Finite-sample bias of optimised parameters

A trial function optimised on a finite sample can follow the noise of that sample. This can raise its true energy above the best value that its family allows, and it can also shift the energy read from the same sample. This page derives both shifts to order 1/N, first by Taylor expansion of the optimisation condition and then by perturbation theory of a sampled eigenvalue problem. It then lists what each route assumes and checks the factorisation premises on a stretched chain.

1. Conventions

The Hamiltonian H is real and symmetric. The real trial function ψ_θ(x) depends on a configuration x and on P parameters θ. Its true energy is

E(θ) = ⟨ψ_θ|H|ψ_θ⟩ / ⟨ψ_θ|ψ_θ⟩.

Put the origin of the parameters at the minimum, and write ψ₀ and E₀ for the normalised function and the energy there. E₀ need not be an eigenvalue of H. The Hessian A_kl = ∂_k∂_l E at θ = 0 is taken to be positive definite. The first and second parameter derivatives of ψ_θ at θ = 0 are ψ_k and ψ_kl.

The sample consists of N independent configurations drawn from ψ₀², and it is held fixed during the optimisation. Three averages occur:

⟨f⟩ is the average over the density ψ₀².
⟨f⟩_N is the average over the N configurations.
𝔼 is the mean over repeated draws of the whole sample.

The local energy is E_L = Hψ_θ/ψ_θ and the logarithmic derivatives are O_k = ∂_kψ_θ/ψ_θ. Multiplying ψ_θ by a θ-dependent constant changes no energy, and we use this freedom to set ⟨O_k⟩ = 0 at θ = 0. At θ = 0 define

ε = E_L − E₀,  σ² = ⟨ε²⟩,  S_kl = ⟨O_k O_l⟩,
g_k = 2O_k ε,  u_k = ∂_k E_L = (H − E₀)ψ_k/ψ₀ − O_k ε.  (1)

The quantities ε, u_k and g_k have zero mean. For ε this is the definition of E₀. For u_k the symmetry of H gives ⟨u_k⟩ = ⟨ψ₀|H|ψ_k⟩ − ⟨ψ_k|H|ψ₀⟩ = 0. For g_k the mean is ∂_k E, which vanishes at the minimum. The noise covariances of a single configuration are

C_kl = ⟨g_k g_l⟩,  D_kl = ⟨g_k u_l⟩,  C′_kl = ⟨(g_k + u_k)(g_l + u_l)⟩.

For any two functions a and b of zero mean, the N(N − 1) cross terms between different configurations vanish by independence, so

𝔼[⟨a⟩_N ⟨b⟩_N] = ⟨ab⟩/N.  (2)

The mode energies e_k are the eigenvalues of Mv = eSv, where M_kl = ⟨ψ_k|H − E₀|ψ_l⟩ and S is positive definite. A mode with small e_k is called soft. In the mode basis S is the unit matrix and M = diag(e_k).

2. Two optimisers and the result

The in-sample energy is the reweighted average

E_N(θ) = ⟨w E_L⟩_N / ⟨w⟩_N,  w = ψ_θ²/ψ₀².

At θ = 0 all weights are 1, so 𝔼E_N(0) = E₀. Since ∂_k w = 2O_k w, the gradient is

∂_k E_N = G_k + ⟨w ∂_k E_L⟩_N / ⟨w⟩_N,
G_k = 2⟨w O_k (E_L − E_N)⟩_N / ⟨w⟩_N,  (3)

with every factor evaluated at θ. The last term of ∂_k E_N tends to zero for large N, by the symmetry of H. Hence both G and ∇E_N estimate ∇E, and there are two ways to define the optimised parameters θ̂.

Direct minimisation solves ∇E_N(θ̂) = 0. Its gradient noise has covariance C′, and to order 1/N the two shifts are equal and opposite:

𝔼E(θ̂) − E₀ = +B′,
𝔼E_N(θ̂) − E₀ = −B′,  with B′ = tr(A⁻¹C′)/(2N).  (4)

The covariance rule solves G(θ̂) = 0. Its gradient noise has covariance C, and to the same order

𝔼E(θ̂) − E₀ = +B,  with B = tr(A⁻¹C)/(2N),
𝔼E_N(θ̂) − E₀ = −B − K,  with K = tr(A⁻¹D)/N.  (5)

To reduce (5) to mode energies we need three factorisation premises:

(F1) ⟨O_k O_l ε²⟩ = σ²S_kl, that is, C = 4σ²S.
(F2) ⟨O_k u_l ε⟩ = 0, that is, D = 0.
(F3) ⟨ψ_kl|H − E₀|ψ₀⟩ = ⟨(ψ_kl/ψ₀) ε⟩ = 0.

All three hold if ε is statistically independent of the set of O_k, u_k and ψ_kl/ψ₀. Under them K = 0, so the covariance rule raises the true energy and lowers the in-sample energy by the same amount,

B_F = (σ²/N) Σ_k 1/e_k = Pσ²/(N e_h).  (6)

Here e_h = P/Σ_k(1/e_k) is the harmonic mean of the mode energies. At fixed e_h the bias is proportional to Pσ²/N.

3. Route 1: Taylor expansion of the optimisation condition

This route treats θ̂ as the root of a noisy equation. The parameters may enter ψ_θ nonlinearly.

Step 1: the noise at the true minimum. At θ = 0 we have E_L − E_N = ε − ⟨ε⟩_N, and (3) becomes

G_k(0) = ⟨g_k⟩_N − 2⟨O_k⟩_N ⟨ε⟩_N.

By (2), a sample average of a zero-mean function is of order N^(−1/2). The second term is a product of two such averages and is of order 1/N. To leading order, therefore,

G(0) = ⟨g⟩_N,  ∇E_N(0) = ⟨g⟩_N + ⟨u⟩_N.

Step 2: the parameter error. By the law of large numbers G(θ) tends to ∇E(θ), and its Jacobian tends to A. The fluctuation of the Jacobian vanishes for large N and multiplies a θ̂ that is itself of order N^(−1/2), so it drops out of the leading term. The condition G(θ̂) = 0 then reads ⟨g⟩_N + Aθ̂ = 0. With (2),

θ̂ = −A⁻¹⟨g⟩_N,  𝔼[θ̂θ̂ᵀ] = A⁻¹CA⁻¹/N.  (7)

Step 3: the true energy. E has no linear term at its minimum, so E(θ̂) − E₀ = ½θ̂ᵀAθ̂ to order 1/N. Write the quadratic form as a trace and insert (7):

𝔼E(θ̂) − E₀ = ½ tr(A 𝔼[θ̂θ̂ᵀ]) = tr(A⁻¹C)/(2N) = B.

Step 4: the in-sample energy. E_N does have a linear term at θ = 0, and its Hessian tends to A. To order 1/N,

E_N(θ̂) = E_N(0) + (⟨g⟩_N + ⟨u⟩_N)ᵀθ̂ + ½θ̂ᵀAθ̂.

The first term has mean E₀ and the last has mean B. The middle term contains the same noise that produced θ̂. From (7) and (2) its mean is

−𝔼[(⟨g⟩_N + ⟨u⟩_N)ᵀA⁻¹⟨g⟩_N] = −tr(A⁻¹C)/N − tr(A⁻¹D)/N = −2B − K.

The three terms add to E₀ − B − K, which completes (5).

Step 5: direct minimisation. Now the equation that is solved has the noise ⟨g + u⟩_N, so θ̂ = −A⁻¹⟨g + u⟩_N. The quadratic term has mean B′ and the linear term has mean −2B′. The true energy contains the quadratic term alone and rises by B′. The in-sample energy contains both and falls by B′. This is (4).

Step 6: the Hessian in terms of modes. Write

E(θ) − E₀ = ⟨ψ_θ|H − E₀|ψ_θ⟩ / ⟨ψ_θ|ψ_θ⟩

and insert ψ_θ = ψ₀ + Σ_k θ_k ψ_k + ½Σ_kl θ_k θ_l ψ_kl. The constant and linear terms of the numerator vanish, so the denominator can be set to 1 at second order. This gives

A_kl = 2M_kl + 2⟨ψ_kl|H − E₀|ψ₀⟩.  (8)

Under (F3), A = 2M. Under (F1), C = 4σ²S. Then

B = tr[(2M)⁻¹ 4σ²S]/(2N) = (σ²/N) tr(M⁻¹S).

The eigenvalues of M⁻¹S are 1/e_k, which gives (6), and (F2) removes K.

4. Route 2: perturbation theory of the sampled eigenvalue problem

This route treats the sampling noise as a perturbation of a Hamiltonian matrix and uses no result of Route 1. Take a linear family,

ψ_θ = ψ₀ + Σ_k θ_k ψ_k,

with the ψ_k orthogonal to ψ₀. Indices i and j run from 0 to P, and k and l from 1 to P.

Step 1: the unperturbed problem. By the Rayleigh–Ritz principle, ψ₀ is the lowest eigenvector of H projected on the span of the family. Choose the ψ_k as the other normalised eigenvectors, which is the mode basis. With e₀ = 0,

⟨ψ_i|ψ_j⟩ = δ_ij,  ⟨ψ_i|H − E₀|ψ_j⟩ = e_i δ_ij,

and the true energy is

E(θ) − E₀ = Σ_k e_k θ_k² / (1 + Σ_k θ_k²).  (9)

Step 2: the sampled matrices. Set O₀ = 1 and O_k = ψ_k/ψ₀, and define

s_ij = ⟨O_i O_j⟩_N,  h_ij = ⟨O_i (H − E₀)ψ_j/ψ₀⟩_N.

With the coefficient vector c = (1, θ₁, …, θ_P) and λ = E_N − E₀, the definitions of E_N and G become

λ = cᵀhc / cᵀsc,  G_k = 2[(h − λs)c]_k / cᵀsc.

The covariance rule sets rows 1 to P of (h − λs)c to zero. The first relation says that cᵀ(h − λs)c = 0, and c₀ = 1, so row 0 vanishes too. The covariance rule is therefore the eigenvalue problem

hc = λsc.  (10)

Its eigenvector holds the optimised parameters, and its eigenvalue is the in-sample energy measured from E₀.

Step 3: the perturbation. Write h = diag(e_i) + V and s = 1 + R. Every element of V and R is a sample average of zero mean, hence of order N^(−1/2). From (1), the elements that involve ψ₀ are

V₀₀ = ⟨ε⟩_N,
V_k0 = ½⟨g_k⟩_N,
V_0k = ½⟨g_k⟩_N + ⟨u_k⟩_N,
R₀₀ = 0,  R_0k = R_k0 = ⟨O_k⟩_N.

The matrix h is not symmetric: V_0k and V_k0 differ by ⟨u_k⟩_N.

Step 4: the solution order by order. Row 0 and row k of (10) are

V₀₀ + Σ_k V_0k θ_k = λ(1 + Σ_k R_0k θ_k),
V_k0 + e_k θ_k + Σ_l V_kl θ_l = λ(R_k0 + θ_k + Σ_l R_kl θ_l).

Follow the solution for which λ and θ vanish with the perturbation. At first order row 0 gives λ = V₀₀. In row k the right side and the sum on the left are of second order, so

θ̂_k = −V_k0/e_k.

Insert this in row 0. The term λR_0k θ_k is of third order, so through second order

λ = V₀₀ − Σ_k V_0k V_k0/e_k.  (11)

Inserting the same θ̂ in (9) gives, also through second order,

E(θ̂) − E₀ = Σ_k V_k0²/e_k.  (12)

Step 5: the means. We have 𝔼V₀₀ = 0, and (2) gives

𝔼V_k0² = C_kk/(4N),  𝔼[V_0k V_k0] = (C_kk + 2D_kk)/(4N).

The mean of (12) is then B and the mean of (11) is −B − K, where

B = (1/N) Σ_k C_kk/(4e_k),  K = (1/N) Σ_k D_kk/(2e_k).  (13)

Equation (9) shows that A = 2 diag(e_k), so these sums are tr(A⁻¹C)/(2N) and tr(A⁻¹D)/N. Under a linear change of parameters with matrix J, each of A, C and D changes as X → JᵀXJ, which leaves both traces unchanged. This establishes (5) in any basis. Under (F1) and (F2), C_kk = 4σ² and D_kk = 0, and (13) becomes (6).

Step 6: direct minimisation. The quotient cᵀhc/cᵀsc is unchanged if h is replaced by (h + hᵀ)/2. Minimising it therefore solves (10) with this symmetrised matrix, in which V_0k and V_k0 both equal ½⟨g_k + u_k⟩_N. The sums in (11) and (12) are now identical, each with mean Σ_k C′_kk/(4Ne_k) = B′. This is (4). In this picture the fall of the in-sample energy is the second-order lowering of the lowest level by a symmetric perturbation, and the rise of the true energy is the cost of the admixed modes.

5. What each route assumes

Both routes assume the following.

• The configurations are independent. This enters through (2).
• They are drawn from ψ₀², and ψ₀ is nonzero almost everywhere that the family has weight. Drawing from ψ₀² makes E_N(0) unbiased, so the mean in-sample shift comes from the optimisation alone.
• σ², S, C and C′ are finite, and A and S are positive definite.
• N tends to infinity at fixed P and fixed mode energies, and θ̂ is the solution that tends to zero.
• N times each dropped remainder tends to zero in the mean. This allows the mean of an expansion to be taken term by term.

Route 1 also assumes that ψ_θ is three times differentiable in θ near the minimum. The sample averages in E_N and G, with their first two derivatives, must obey the law of large numbers uniformly in that neighbourhood. The route needs no linearity, and a local minimum suffices. It needs (F3) to pass from A to the mode energies, because of the second term in (8).

Route 2 assumes a linear family, for which ψ_kl = 0 and (F3) holds identically. It needs a finite variance for every element of h and s, and a nondegenerate lowest level, so that every e_k is positive. Its expansion is in the elements of R and in those of V divided by mode energies. For the covariance rule, this route predicts the mean squared admixture

Q = 𝔼Σ_k θ̂_k² = (1/N) Σ_k C_kk/(4e_k²).  (14)

Under (F1) a mode contributes σ²/(Ne_k²) to Q and σ²/(Ne_k) to the bias B. At fixed σ, softening a mode therefore raises its squared parameter error faster than its energy cost.

Neither route uses (F1) or (F2) to reach (4) and (5). These premises enter at (6), which belongs to the covariance rule. To see that (6) does not carry over to direct minimisation, let ψ₀ be an eigenstate of H. Then ε = 0 and B = K = 0, while C′_kk = ⟨u_k²⟩. In the mode basis (1) gives ⟨O_k u_k⟩ = e_k, and the Cauchy–Schwarz inequality gives ⟨u_k²⟩ ≥ e_k². Hence B′ ≥ Σ_k e_k/(4N), which is positive although σ = 0.

6. The factorisation premises on a stretched chain

The model is a chain of independent two-site Hubbard pairs. It has 2n sites with one orbital each, grouped into n pairs that are not coupled to one another. Each pair holds one up and one down electron, with hopping element −t and on-site repulsion U. Stretching the pairs is represented by lowering t/U.

Label the configurations of a pair 11, 12, 21 and 22 by the sites of the up and the down electron. Let ψ₀ be a product over pairs with amplitudes proportional to (γ, 1, 1, γ), where γ is held fixed. The probability of an ionic configuration, 11 or 22, is p = γ²/(1 + γ²). The local energy of a pair is −2tγ in a covalent configuration and U − 2t/γ in an ionic one. The difference Δ of these two values, the mean pair energy E₁ and the pair variance σ₁² are

Δ = U − 2t/γ + 2tγ,
E₁ = (Uγ² − 4tγ)/(1 + γ²),
σ₁² = p(1 − p)Δ².

The pairs are independent, so σ² = nσ₁². The difference Δ vanishes at γ₀ = 4t/(U + √(U² + 16t²)). We take γ = ηγ₀ with 0 < η < 1, so that σ is nonzero.

Mixing the antibonding orbital into the bonding orbital gives two modes per pair. Opposite mixing for the two spins gives the spin mode (0, 1, −1, 0), and equal mixing gives the charge mode (1, 0, 0, −1). We use them as linear parameters, so P = 2n. Both vectors are orthogonal to (γ, 1, 1, γ) and are eigenvectors of the pair Hamiltonian, with eigenvalues 0 and U. They therefore form a mode basis, with

e_sp = −E₁,  e_ch = U − E₁.

Both energies are positive because γ < 2t/U.

For the spin mode, O = ±1/√(1 − p) on the covalent configurations of its pair and zero on the ionic ones, and u = 2tγO. For the charge mode, O = ±1/√p on the ionic configurations and zero on the covalent ones, and u = (2t/γ)O. The pair's own part of ε is −pΔ when it is covalent and (1 − p)Δ when it is ionic. The other pairs add an independent part with zero mean and variance (n − 1)σ₁². The diagonal elements of C and D are thus

C_sp = 4[(n − 1)σ₁² + p²Δ²],
C_ch = 4[(n − 1)σ₁² + (1 − p)²Δ²],
D_sp = −4tγpΔ,
D_ch = 4(t/γ)(1 − p)Δ.

Equations (13) and (6) give

NB = (n/4)(C_sp/e_sp + C_ch/e_ch),
NK = (n/2)(D_sp/e_sp + D_ch/e_ch),
NB_F = n²σ₁²(1/e_sp + 1/e_ch).

B and B_F have the same n² term, while K is proportional to n. For a long chain at fixed t/U and η, therefore, B/B_F → 1 and K/B → 0. The factorised result emerges because each mode involves one pair, whereas ε collects noise from all of them.

The number of pairs n is varied in the figure, which shows the two shifts of the covariance rule divided by B_F, at t/U = 0.05 and an assumed η = 0.8. Both ratios approach 1 with corrections proportional to 1/n, but the in-sample shift B + K needs a much longer chain than the true shift B. Below n ≈ 7 the negative K outweighs B, so the mean in-sample energy lies above E₀, whereas (6) puts it below.

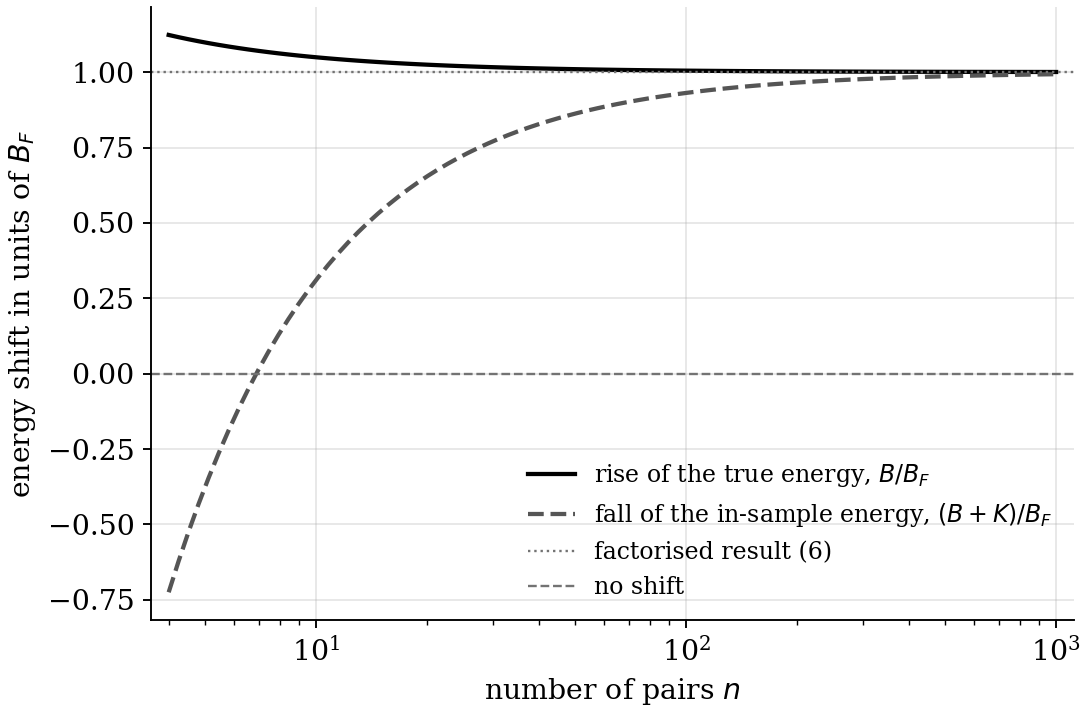

A small variance does not restore (F1) or make |K|/B small. As η → 1 at fixed n, σ tends to zero, but the ratio C_ch/(4σ²) = [n − 1 + (1 − p)/p]/n stays above 1, because p < 1/2. In the same limit e_sp → 2tγ and e_ch → 2t/γ, so NK/Δ → n(1 − 2p). K is then of first order in Δ and B of second order.

For numbers, take the assumed model parameters U = 40 meV, η = 0.8 and n = 50 pairs. The values below are those of the model.

t/U | e_sp (meV) | e_ch (meV) | σ (meV) | NB (eV) | NB_F (eV) | N(B + K) (eV)
0.2 | 5.40 | 45.4 | 23.0 | 5.54 | 5.50 | 4.85
0.1 | 1.48 | 41.5 | 11.4 | 4.57 | 4.53 | 3.93
0.05 | 0.380 | 40.4 | 5.67 | 4.30 | 4.26 | 3.67
0.025 | 0.0958 | 40.1 | 2.83 | 4.23 | 4.19 | 3.61

In every row B_F is within 2 per cent of B. K is negative, so the in-sample energy falls by less than the true energy rises. In the last row the soft spin modes, which are half of the parameters, carry 96.8 per cent of B.

The bias coefficient stays finite as the spin modes soften, because the variance falls with them. For t/U → 0 at fixed η we have γ ≈ 2ηt/U and Δ → U(1 − 1/η), so to leading order

e_sp = 4η(2 − η)t²/U,  σ₁² = 4(1 − η)²t².

The coefficients of 1/N in (13) and (14) then behave as

NB → nU(1 − η)² [(n − 1)/(η(2 − η)) + 1/η²],
NQ (t/U)² → n(n − 1)(1 − η)² / [4η²(2 − η)²].

With N = 1000000 configurations, B is 0.00554 meV in the first row and 0.00423 meV in the last, while Q grows from 9.08 × 10⁻⁴ to 0.0428. In the stretched limit of this model, holding the squared parameter error Q fixed requires a sample size proportional to (U/t)².